MANY-BODY COUNTERPOISE IN GHOST CENTRES: MARGIN COMMENTS

1. Beside the notation E_S(T)
S is the set of fragments whose nuclei and electrons are present. T ⊇ S is the set whose basis functions are present. Members of T outside S are ghosts. Every fragment keeps its cluster geometry and its own electron number. The cluster has N fragments, and sums over sets run over non-empty sets.

2. Beside "the site-site correction"
The corrected cluster energy is

E^CP = E_cluster(cluster) + Σ_I [E_I(I) − E_I(cluster)].

Each monomer term needs the full cluster basis, and this is the term to expand:

E_I(cluster) = E_I(I) + Σ_J g_I(J) + Σ_{J<K} g_I(JK) + …

g_I(J) = E_I(IJ) − E_I(I)
g_I(JK) = E_I(IJK) − E_I(IJ) − E_I(IK) + E_I(I)

Here J and K differ from I. Each higher g is the energy with all its ghosts minus everything already assigned to smaller ghost sets, so the complete sum returns E_I(cluster). MBCP(n) keeps at most n − 1 ghosts, hence at most n fragment bases.

3. Beside "no calculation in more than n fragment bases"
This needs a second truncation. Added to E_cluster(cluster), MBCP(n) still leaves one calculation in N bases. The bound holds once that energy is replaced by its n-body expansion, with each subsystem in its own basis. Call the combined energy M(n):

M(n) = Σ_{|T|≤n} Σ_{S⊆T} (−1)^{|T|−|S|} E_S(S) − Σ_I Σ_{1≤|G|≤n−1} g_I(G),

where G is a set of ghosts that excludes I. At n = N both expansions are complete and M(N) = E^CP.

4. Beside "equals VMFC at n = 2"
The Valiron–Mayer function counterpoise (VMFC) evaluates every term of a many-body increment in the basis of that increment:

V(n) = Σ_{|T|≤n} Σ_{S⊆T} (−1)^{|T|−|S|} E_S(T).

For one pair, M(2) contains the own-basis increment and two ghost terms:

E_IJ(IJ) − E_I(I) − E_J(J) − [E_I(IJ) − E_I(I)] − [E_J(IJ) − E_J(J)]
= E_IJ(IJ) − E_I(IJ) − E_J(IJ).

The own-basis monomers cancel. What remains is the VMFC pair increment, so M(2) = V(2) for any N.

5. Beside "differs from n = 3 on"
Write the counterpoise pair interaction in basis T as

ε_IJ(T) = E_IJ(T) − E_I(T) − E_J(T).

Subtracting the three-body parts triple by triple gives

V(3) − M(3) = Σ_{triples} Σ_{pairs IJ in the triple} [ε_IJ(IJ) − ε_IJ(IJK)],

with K the third member. The difference measures how a ghost changes a pair interaction. It vanishes if no pair interaction responds to a third fragment's functions.
For every n ≥ 3, V(n) contains energies E_S(T) with 1 < |S| < |T|, each with coefficient +1 or −1. M(n) contains none of them. The two formulas are therefore different, although their values can coincide in special cases.

6. The smallest model
A third-body difference needs three fragments, and a ghost needs at least one function. Take three equivalent fragments A, B, C with one orthonormal function each. Each fragment brings one electron, all of the same spin, without electron–electron interaction. The one-electron operator of subsystem S has these matrix elements:

diagonal: 0 on a fragment in S, Δ on a ghost;
off-diagonal: −t between any two functions.

Adding a fragment's attraction thus lowers its own function by Δ. The premise is |t| < Δ/2. The model parameters are assumed: Δ = 10 eV and t = 0.5 eV.

7. Its energies in closed form
If S = T, all functions are filled and the energy is the trace:

E_A(A) = E_AB(AB) = E_ABC(ABC) = 0.

One electron with one ghost takes the lower root of a 2 × 2 matrix:

p = E_A(AB) = ½[Δ − √(Δ² + 4t²)].

With two ghosts, A couples to their symmetric combination, which has energy Δ − t, through −√2 t:

q = E_A(ABC) = ½[Δ − t − √((Δ − t)² + 8t²)].

For the dimer with one ghost, the levels are t and ½[Δ − t ± √((Δ + t)² + 8t²)]. The highest has the plus sign. Two electrons fill the other two levels, so their energy is the trace Δ minus the highest level:

r = E_AB(ABC) = ½[Δ + t − √((Δ + t)² + 8t²)].

The numbers are p = −24.9 meV, q = −52.3 meV and r = −47.4 meV.

8. The general statement, checked on the model
Inserting the energies gives

M(2) = V(2) = −6p = 150 meV
M(3) = E^CP = −3q = 157 meV
V(3) = −6p − 3r + 3q = 135 meV

Directly, V(3) − M(3) = −22.2 meV. By comment 5, each of the three pairs has ε_AB(AB) = −2p and ε_AB(ABC) = r − 2q, so the difference is 3(−2p − r + 2q), the same expression. For small t/Δ it starts as −18t³/Δ².
The three-body steps have opposite signs here: 7.40 meV for M and −14.8 meV for V.

The three-body step, M(3) − M(2) or V(3) − V(2), is plotted against t for both signs of t, with Δ = 10 eV held fixed. Both steps change sign at t = 0 and are opposite to each other on either side. The vertical gap between the curves is the difference between V(3) and M(3), which widens as |t| grows.

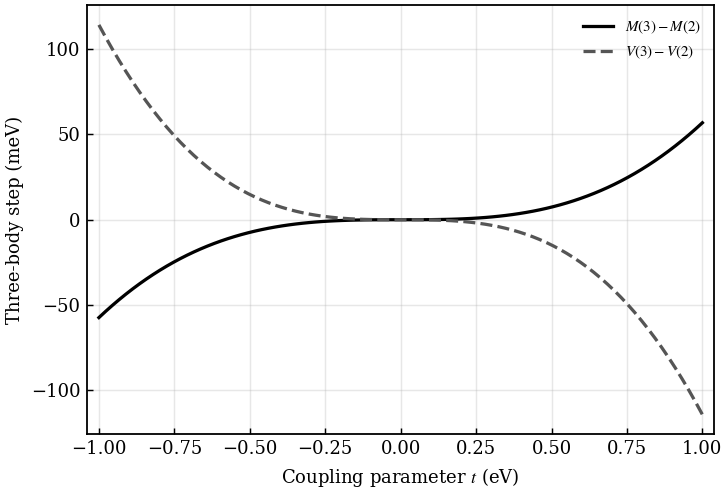

9. Beside "which of the two is right?"
In this model the three functions span the whole one-electron space. The interaction energy is therefore E_ABC(ABC) − 3E_A(ABC) = −3q. M(3) reproduces it, because the own-basis monomer energies are zero. V(3) does not, because it retains pair interactions computed in pair bases. This verdict belongs to the model.

10. Beside the sign of the ghost terms
For variational energies, enlarging the basis cannot raise E_I, so g_I(J) ≤ 0. No such bound applies to g_I(JK), which is a difference of lowerings. In the model

g_A(BC) = q − 2p = −2t³/Δ² + higher powers of t.

Its leading term changes sign with t. Ghost lowerings can thus reinforce or weaken one another.

11. Counting for a molecular cluster
Consider 20 CF₄ molecules in aug-cc-pVDZ, without using symmetry. Count each distinct pair (S, T) as one calculation. A basis set T of k ≥ 2 fragments requires k + 1 calculations in M(n): the subsystem itself and k monomers. VMFC requires all 2^k − 1 subsystems. These counts agree at k = 2 and separate at k = 3, just as the energies do.
For n = 3 the totals are

M(3): N + 3·C(N,2) + 4·C(N,3) = 5150
V(3): N + 3·C(N,2) + 7·C(N,3) = 8570

where C(N,k) is the binomial coefficient. The 3420 calculations saved are the dimers with one ghost, the energies of type r in the model.
With spherical functions, C and F each carry 4s3p2d, or 23 functions, which gives 115 per molecule. The largest calculation in either scheme at n = 3 has 345 functions; the full site-site correction needs 2300.